\section*{How does the spread of grain lengths change boundary resistance?}

\textbf{Question.} I model a long metal line crossed by grain boundaries perpendicular to the current. The grain lengths $D$ are independent and lognormal, and $\ln D$ has standard deviation $\sigma=0.5$. What happens to the boundary part of the resistivity if

\begin{enumerate}
\item $\sigma$ rises to 0.7 at fixed median length;
\item $\sigma$ rises to 0.7 at fixed length-weighted mean;
\item every second boundary disappears, with $\sigma=0.5$ beforehand?
\end{enumerate}

And how wrong is my value of $R/(1-R)$ each time if I extract it with the length-weighted mean?

\textbf{Answer.} The number mean $\langle D\rangle$ sets the resistivity, so ask first what each change does to it.

\subsection*{The rule}

Let $\rho_0$ be the resistivity without boundaries, $\lambda$ the mean free path and $R$ the reflection coefficient of the Mayadas--Shatzkes model. For boundary spacing $D$ that model gives
\begin{equation}
\frac{\rho_0}{\rho}=3\int_0^1\frac{u^3}{u+\alpha}\,du,\qquad
\alpha=\frac{\lambda}{D}\,\frac{R}{1-R}.
\end{equation}
For weak scattering, $\alpha\ll1$, the right side is $1-3\alpha/2$ to first order, so the excess is $\Delta\rho=3\rho_0\alpha/2$. At this order, let each boundary contribute equally and additively. Then $N$ boundaries in a length $\sum D_i$ give, for large $N$,
\begin{equation}
\Delta\rho=\frac{3\rho_0\lambda}{2}\,\frac{R}{1-R}\,\frac{N}{\sum D_i}
\;\to\;\frac{3\rho_0\lambda}{2}\,\frac{R}{1-R}\,\frac{1}{\langle D\rangle}.
\end{equation}

The length-weighted mean is $D_L=\langle D^2\rangle/\langle D\rangle$. Putting it in place of $\langle D\rangle$ multiplies the extracted $R/(1-R)$ by
\begin{equation}
F=\frac{D_L}{\langle D\rangle}=1+\frac{\mathrm{Var}(D)}{\langle D\rangle^2}.
\end{equation}

\subsection*{Reasoning first}

Keep $\rho_0$, $\lambda$ and $R$ fixed.

\begin{enumerate}
\item Lengths $Me^{x}$ and $Me^{-x}$ lie symmetrically about the median $M$ on the logarithmic scale and are equally likely there. Their average, $M\cosh x$, grows with $|x|$. A broader distribution therefore has a larger $\langle D\rangle$ and fewer boundaries per length: $\Delta\rho$ falls.
\item Now $\langle D\rangle=D_L/F$ with $D_L$ fixed. More spread raises $F$ and lowers $\langle D\rangle$: $\Delta\rho$ rises.
\item Half the boundaries remain, so $\Delta\rho$ halves. Each new grain is the sum of two independent old ones, which reduces the relative spread: the extraction error shrinks.
\end{enumerate}

\subsection*{Then the numbers}

The lognormal moments are $\langle D^n\rangle=M^n e^{n^2\sigma^2/2}$, hence
\begin{equation}
\langle D\rangle=Me^{\sigma^2/2},\qquad D_L=Me^{3\sigma^2/2},\qquad F=e^{\sigma^2}.
\end{equation}
Initially $F=1.28$, an overestimate of 28.4\%. Write $\sigma'$ for the raised width and $\Delta\rho'$ for the new excess.

\textbf{Change 1.} At fixed $M$,
\begin{equation}
\frac{\Delta\rho'}{\Delta\rho}=e^{-(\sigma'^2-\sigma^2)/2}=0.887,
\end{equation}
a fall of 11.3\%. The factor $F$ rises to 1.63.

\textbf{Change 2.} At fixed $D_L$, $\langle D\rangle=D_Le^{-\sigma^2}$, so
\begin{equation}
\frac{\Delta\rho'}{\Delta\rho}=e^{\sigma'^2-\sigma^2}=1.27,
\end{equation}
a rise of 27.1\%. Again $F$ becomes 1.63, because it depends on $\sigma$ alone.

\textbf{Change 3.} Merging pairs doubles both the mean and the variance. The relative variance $F-1$ is therefore halved:
\begin{equation}
\frac{\Delta\rho'}{\Delta\rho}=\frac12,\qquad
F'=1+\frac{F-1}{2}=\frac{1+e^{\sigma^2}}{2}=1.14.
\end{equation}
The overestimate drops to 14.2\%. Stretching every grain to twice its length would also halve $\Delta\rho$, but would leave $F$ unchanged, since the common scale cancels in $D_L/\langle D\rangle$.

The same increase in $\sigma$ thus lowers or raises the resistivity, depending on which length is held fixed.

The plot below shows $\Delta\rho'/\Delta\rho$ against the raised width $\sigma'$ for both cases, starting from $\sigma=0.5$ with $\rho_0$, $\lambda$ and $R$ fixed. From their common value of 1 at $\sigma'=\sigma$ the curves separate: the excess falls at fixed median and rises, more steeply, at fixed length-weighted mean. The vertical line marks the width $\sigma'=0.7$ of your question.

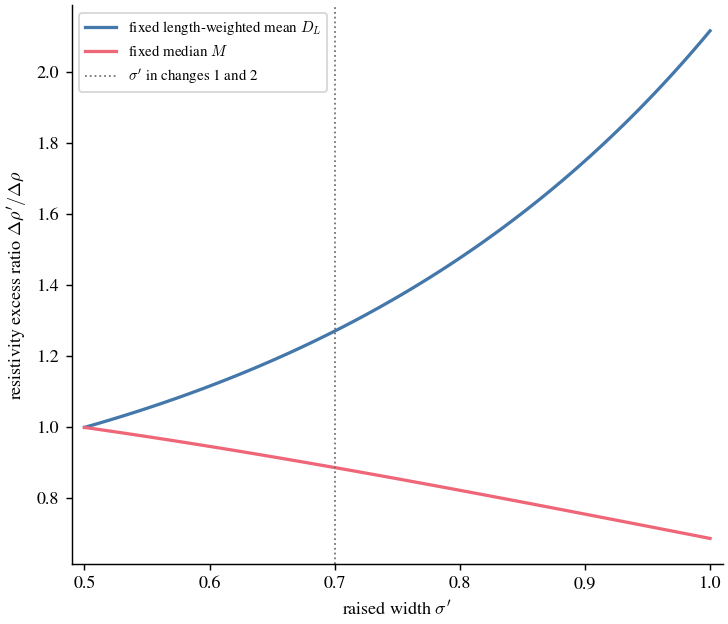

